# When can a donor's degeneracy be a constant?

These questions concern model donors on two lattice sites, h and k. Each site has a ground state (degeneracy 2, with spin) and an excited level (degeneracy 4), separated by $\Delta$ = 7.6 meV on h and 47.6 meV on k. The effective degeneracy is $g = 2 + 4e^{-\Delta/k_BT}$.

**1. Which marked cases allow a constant 2 or 6, to within 10 %?**

Look for markers inside the grey bands. Only the leftmost square qualifies. The rightmost circle stops just short of the upper band, so even the hottest case on the site with the smaller spacing needs the full expression.

**2. How cold is "cold", and how hot is "hot"?**

Follow the black curve out of the lower band and into the upper one. The exits from the simple limits follow from $4e^{-\Delta/k_BT} = 0.2$ and $3.4$:

$$\frac{k_BT}{\Delta} = \frac{1}{\ln 20} \approx 0.334, \qquad \frac{k_BT}{\Delta} = \frac{1}{\ln(4/3.4)} \approx 6.15$$

The limits are unequal in reach. Excited states freeze out exponentially, so a thermal energy of one third of the spacing is cold enough. The approach to 6 is slow, with a shortfall of roughly $4\Delta/k_BT$.

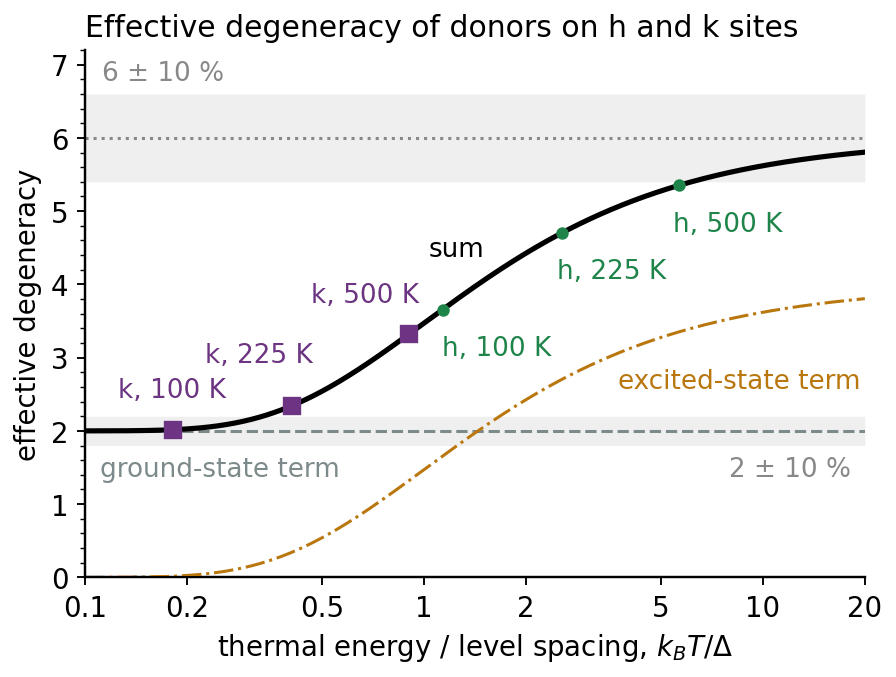

**3. Is there a temperature range in which neither site can use a constant?**

Yes. Between its two limits, each site needs the full expression over a factor of $6.15/0.334 \approx 18$ in temperature. The spacings differ only by a factor of 6.3, so the two ranges must overlap. With $k_B$ = 0.08617 meV/K:

| Temperature | h site | k site |
|---|---|---|
| below about 29 K | 2 | 2 |
| 29 to 185 K | full expression | 2 |
| 185 to 540 K | full expression | full expression |
| above about 540 K | 6 | full expression |

Room temperature falls in the third row. The k site would reach the upper band only near 3400 K, which is of no practical use.

**4. Does a 10 % error in $g$ give a 10 % error in the electron density $n$?**

At most, provided that the electron gas is non-degenerate. Then $n \propto e^{\eta}$, where $\eta$ is the Fermi level measured from the band edge in units of $k_BT$. The occupation of a donor depends on the product $g\,e^{\eta}$.

Suppose the true value is 2.2 on both sites and you use 2. Raising $e^{\eta}$ by 10 % would restore every donor's occupation, but $n$ would then be 10 % too large for the unchanged number of ionised donors. Neutrality therefore settles at a smaller rise.

The error nearly reaches 10 % when few donors are ionised beyond those emptied by compensating acceptors and $n$ is far below the acceptor density. It vanishes towards full ionisation. The grey bands thus also bound the error in $n$: at most 10 % too high with 2, at most 10 % too low with 6, wherever the table allows that constant.

Cost: a run of the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
